# One-phonon hop between two phosphorus donors in silicon: a worked problem with margin comments

## Problem

One electron is shared by two phosphorus donors in silicon at $T=$ 4 K. The donors are a distance $r=$ 20 nm apart, and the two electron levels of the pair are separated by $\Delta=$ 2 meV. Find the rate $\gamma_\uparrow$ of the hop from the lower to the upper level, in which one acoustic phonon is absorbed, and the rate $\gamma_\downarrow$ of the reverse hop, in which one is emitted.

The pair is modelled as follows. Each donor carries one isotropic hydrogenic 1s orbital of radius $a$, a single conduction-band valley is used, and the crystal is an isotropic elastic medium. The electron couples to the local dilatation through a deformation potential $E_1$.

| Quantity | Value | Origin |
|---|---|---|
| orbital radius $a$ | 2 nm | assumed |
| deformation potential $E_1$ | 8 eV | assumed |
| mass density $\rho$ | 2300 kg/m³ | assumed |
| static dielectric constant $\kappa$ | 11.7 | compiled value, Ioffe Institute, 300 K |
| $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |
| $C_{44}$ | 79.51 GPa | compiled value, Oses 2018 |

The compiled values are used unchanged at the temperature of the problem.

## Solution

The formula to be derived and evaluated is

$$\gamma_\uparrow=\gamma_0\,e^{-2r/a}\,N(\Delta),\qquad \gamma_\downarrow=\gamma_0\,e^{-2r/a}\,[N(\Delta)+1],$$

$$\gamma_0=\frac{E_1^2\Delta}{\pi\rho s^5\hbar^4}\left(\frac{2U}{3}\right)^2\left(\frac{r}{a}\right)^2\left[1+\left(\frac{\Delta a}{2\hbar s}\right)^2\right]^{-4},\qquad U=\frac{e^2}{4\pi\varepsilon_0\kappa a}.$$

Here $s$ is the longitudinal sound speed and $N(\Delta)=1/(e^{\Delta/k_BT}-1)$. In Gaussian units $U$ reads $e^2/(\kappa a)$. The formula is derived under the conditions $r\gg a$, $I\ll\Delta$ and $qr\gg1$, where $I$ is the hopping energy between the donors and $q=\Delta/(\hbar s)$ is the wave number of the phonon. 

### Comment 1, at "$2U/3$": where the two thirds come from

Write $R=r/a$ and let $\phi_1,\phi_2$ be the normalised orbitals $(\pi a^3)^{-1/2}e^{-r_i/a}$, with $r_i$ the distance from donor $i$. Each is the ground state of its own donor, with energy $-U/2$; this fixes the effective mass in terms of $a$ and $\kappa$. Three integrals are needed:

$$S=\langle\phi_1|\phi_2\rangle=\left(1+R+\tfrac{R^2}{3}\right)e^{-R},$$

$$L=\langle\phi_1|\tfrac{Ua}{r_1}|\phi_2\rangle=U(1+R)e^{-R},$$

$$J=\langle\phi_1|\tfrac{Ua}{r_2}|\phi_1\rangle=\frac{U}{R}\left[1-(1+R)e^{-2R}\right].$$

They follow in spheroidal coordinates $\xi=(r_1+r_2)/r$, $\eta=(r_1-r_2)/r$, with volume element $(r^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$.

Let the site energies be shifted by a uniform field along the pair, with potential energies $W_1$ and $W_2$ at the donors. The product $\phi_1\phi_2$ is symmetric about the midpoint, so the field contributes $S(W_1+W_2)/2$ to the off-diagonal element. Hence

$$H_{11}=-\tfrac U2-J+W_1,\quad H_{22}=-\tfrac U2-J+W_2,\quad H_{12}=-\tfrac{US}{2}-L+\tfrac{S(W_1+W_2)}{2}.$$

The orbitals overlap, so $H_{12}$ is not yet the hopping energy. Multiplying the Hamiltonian matrix on both sides by the inverse square root of the overlap matrix gives an orthonormal pair $|1\rangle,|2\rangle$. Its off-diagonal element is

$$-I=\frac{H_{12}-S(H_{11}+H_{22})/2}{1-S^2}=-\frac{L-SJ}{1-S^2}.$$

The field and the binding energy have cancelled. For large $R$ the term $L$ supplies $UR\,e^{-R}$ and the term $SJ$ removes one third of it:

$$I\simeq\frac{2U}{3}\,\frac ra\,e^{-r/a}.$$

With the data, $U=$ 61.5 meV and $R=$ 10.0, so $I=$ 0.0186 meV. The expression before the large-$R$ step gives 0.0183 meV.

### Comment 2, at "$I\ll\Delta$": what the condition is needed for

In the basis $|1\rangle,|2\rangle$, measured from the mean energy, the Hamiltonian is

$$\begin{pmatrix}-\delta/2&-I\\-I&\delta/2\end{pmatrix},\qquad \Delta=\sqrt{\delta^2+4I^2},$$

where $\delta$ is the difference of the diagonal elements. The eigenstates are

$$|-\rangle=\cos\theta\,|1\rangle+\sin\theta\,|2\rangle,\qquad |+\rangle=-\sin\theta\,|1\rangle+\cos\theta\,|2\rangle,\qquad \tan2\theta=\frac{2I}{\delta}.$$

The product that will enter the rate is

$$\sin\theta\cos\theta=\tfrac12\sin2\theta=\frac{I}{\Delta}.$$

This holds for any ratio $I/\Delta$, provided that $\Delta$ denotes the separation of the eigenvalues. The condition $I\ll\Delta$ has a different task: it makes $|-\rangle$ a state on donor 1 and $|+\rangle$ a state on donor 2, so that the transition is a hop. Here $I/\Delta=$ 0.00931, and the weight of the lower state on the far donor is $\sin^2\theta=$ 8.67 × 10⁻⁵.

### Comment 3, at "$s$": one sound speed from three elastic constants

For a displacement along the unit vector $\mathbf n$ that varies along $\mathbf n$, the cubic elastic energy defines the modulus

$$c(\mathbf n)=C_{11}\sum_i n_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2.$$

Averages over the sphere are $\langle n_i^4\rangle=1/5$ and $\langle n_i^2n_j^2\rangle=1/15$ for $i\ne j$. The isotropic medium is given the average modulus

$$c_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad s=\sqrt{c_L/\rho}.$$

This yields $c_L=$ 189 GPa and $s=$ 9050 m/s. With the linear dispersion $\omega=sq$, energy conservation selects the wave number $q=\Delta/(\hbar s)=$ 0.336 nm⁻¹.

### Comment 4, at the bracket to the power $-4$: the size of the donor

In a crystal of volume $V$ the longitudinal displacement is

$$\mathbf u(\mathbf x)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\frac{\mathbf q}{q}\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}+b^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf x}\right),$$

and the coupling is $E_1\nabla\cdot\mathbf u$. Transverse waves have zero divergence and drop out. The divergence brings down a factor of magnitude $q$, so a single mode enters with the squared strength $E_1^2\hbar q/(2\rho Vs)$.

The charge cloud of one donor averages the wave over its volume:

$$F(q)=\int\phi_1^2\,e^{i\mathbf q\cdot\mathbf x}\,d^3x=\left[1+\left(\frac{qa}{2}\right)^2\right]^{-2},$$

with the origin at donor 1. The rate contains $F^2$, hence the power $-4$. Here $qa/2=$ 0.336 and $F^2=$ 0.653.

### Comment 5, at the same place: two contributions that interfere

The diagonal elements of $e^{i\mathbf q\cdot\mathbf x}$ are taken as $F$ on donor 1 and $Fe^{i\mathbf q\cdot\mathbf r}$ on donor 2, and the element between $|1\rangle$ and $|2\rangle$ is set to zero. Then

$$\langle+|e^{i\mathbf q\cdot\mathbf x}|-\rangle=-\frac I\Delta\,F(q)\left(1-e^{i\mathbf q\cdot\mathbf r}\right).$$

The minus sign between the two terms comes from the orthogonality of the eigenstates. In the limit $qr\to0$ the two terms cancel and this matrix element vanishes.

Setting the cross element to zero is a premise of its own. Between the original orbitals its magnitude is at most $S$, because $\phi_1\phi_2$ is positive. For large $R$ the ratio of $S$ to $I/\Delta$ tends to $R\Delta/(2U)$, which the condition $I\ll\Delta$ does not make small. With the present data $S\Delta/I=$ 0.216.

### Comment 6, at "$\Delta/(\pi\rho s^5\hbar^4)$": counting the powers

For absorption, the phonon operator supplies $\sqrt N$ in the amplitude. Fermi's golden rule, first order in the coupling, gives

$$\gamma_\uparrow=\frac{2\pi}{\hbar}\,\frac{V}{(2\pi)^3}\int d^3q\;\frac{E_1^2\hbar q}{2\rho Vs}\,\frac{I^2}{\Delta^2}\,F^2\,\left|1-e^{i\mathbf q\cdot\mathbf r}\right|^2N\,\delta(\hbar sq-\Delta).$$

The squared modulus is $2-2\cos(\mathbf q\cdot\mathbf r)$, and its average over directions is $2[1-\sin(qr)/(qr)]$. The delta function contributes $1/(\hbar s)$ and fixes $q$. Collecting factors,

$$\gamma_\uparrow=\frac{E_1^2q^3}{\pi\hbar\rho s^2}\,\frac{I^2}{\Delta^2}\,F^2\left[1-\frac{\sin qr}{qr}\right]N.$$

Two powers of $q$ come from the density of modes and one from the coupling. With $q^3=\Delta^3/(\hbar s)^3$, the mixing factor $1/\Delta^2$ leaves a single power of $\Delta$:

$$\gamma_\uparrow=\frac{E_1^2\Delta}{\pi\rho s^5\hbar^4}\,I^2F^2\left[1-\frac{\sin qr}{qr}\right]N.$$

For $qr\gg1$ the square bracket tends to 1. Inserting $I$ from Comment 1 then produces the formula at the head of the solution. Here $qr=$ 6.71 and the bracket equals 0.938.

The units close: $\mathrm{J^2\cdot J\cdot J^2}$ divided by $\mathrm{(kg\,m^{-3})(m^5\,s^{-5})(J^4\,s^4)}$ is $\mathrm{J\,s\,kg^{-1}\,m^{-2}}=\mathrm{s^{-1}}$.

### Comment 7, at "$N$ upward and $N+1$ downward"

For emission the phonon operator supplies $\sqrt{N+1}$, and every other factor is the same. Therefore

$$\frac{\gamma_\uparrow}{\gamma_\downarrow}=\frac{N}{N+1}=e^{-\Delta/k_BT},$$

which is detailed balance for phonons in thermal equilibrium. Here $k_BT=$ 0.345 meV, $\Delta/k_BT=$ 5.80 and $N=$ 0.00303. Replacing $N$ by $e^{-\Delta/k_BT}$ would lower the upward rate by the fraction $e^{-\Delta/k_BT}=$ 0.00302.

### Comment 8, at "$\gamma_0$": a prefactor with a maximum

At fixed $a$ and $r$, $\gamma_0$ varies as $z(1+z^2)^{-4}$ with $z=\Delta a/(2\hbar s)$. Its derivative has the sign of $1-7z^2$. Thus $\gamma_0$ rises up to

$$\Delta_*=\frac{2\hbar s}{\sqrt7\,a}$$

and falls beyond it. In this model $\Delta_*=$ 2.25 meV, so the given level separation lies on the rising side.

### Comment 9: the numbers put together

1. The elastic factor is $E_1^2\Delta/(\pi\rho s^5\hbar^4)=$ 2.48 × 10¹¹ s⁻¹ meV⁻².
2. Multiplication by $I^2=$ 3.47 × 10⁻⁴ meV² and by $F^2=$ 0.653 gives $\gamma_0e^{-2r/a}=$ 5.62 × 10⁷ s⁻¹.
3. Division by $e^{-2r/a}=$ 2.06 × 10⁻⁹ gives $\gamma_0=$ 2.73 × 10¹⁶ s⁻¹.
4. The factors $N$ and $N+1$ turn the value of step 2 into the two rates.

**Result for the model pair:**

- $\gamma_\uparrow=$ 1.70 × 10⁵ s⁻¹
- $\gamma_\downarrow=$ 5.64 × 10⁷ s⁻¹

Keeping the interference bracket of Comment 6 changes them to 1.60 × 10⁵ s⁻¹ and 5.29 × 10⁷ s⁻¹. The level width associated with the faster hop obeys $\hbar\gamma_\downarrow/\Delta=$ 1.86 × 10⁻⁵, so the two levels remain resolved, as the golden rule requires.

The step $qr\gg1$ of Comment 6, which sets the interference bracket to 1, is tested in the figure by plotting both rates against $\Delta$ with and without the bracket, at fixed $r=$ 20 nm, $a=$ 2 nm and $T=$ 4 K, with the other data unchanged. At the small-$\Delta$ end the bracket lowers both rates strongly, because the contributions of the two donors nearly cancel; towards large $\Delta$ the curves of each pair come together. The upward and downward rates, by contrast, move apart as $\Delta$ grows, as detailed balance demands.

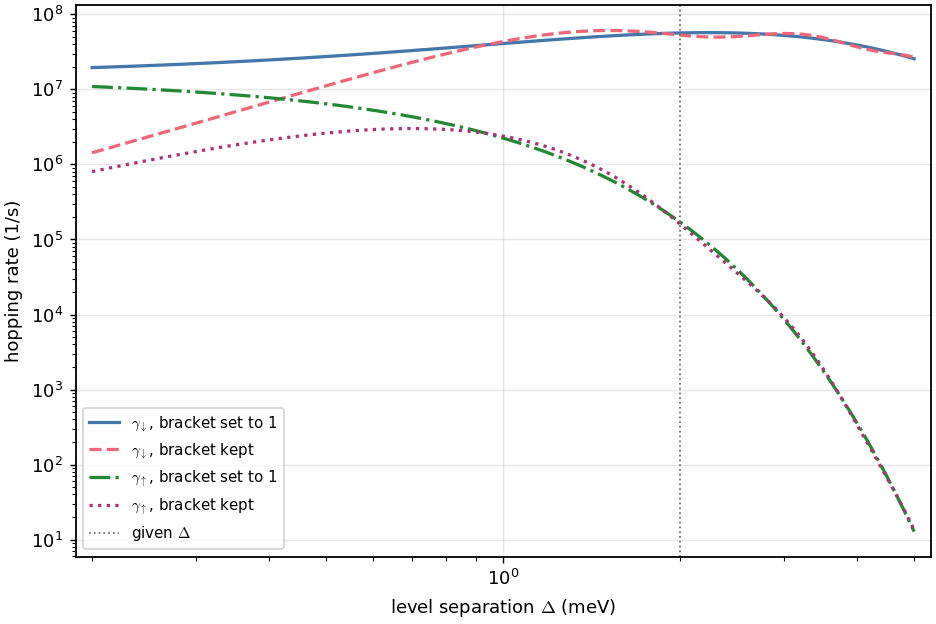

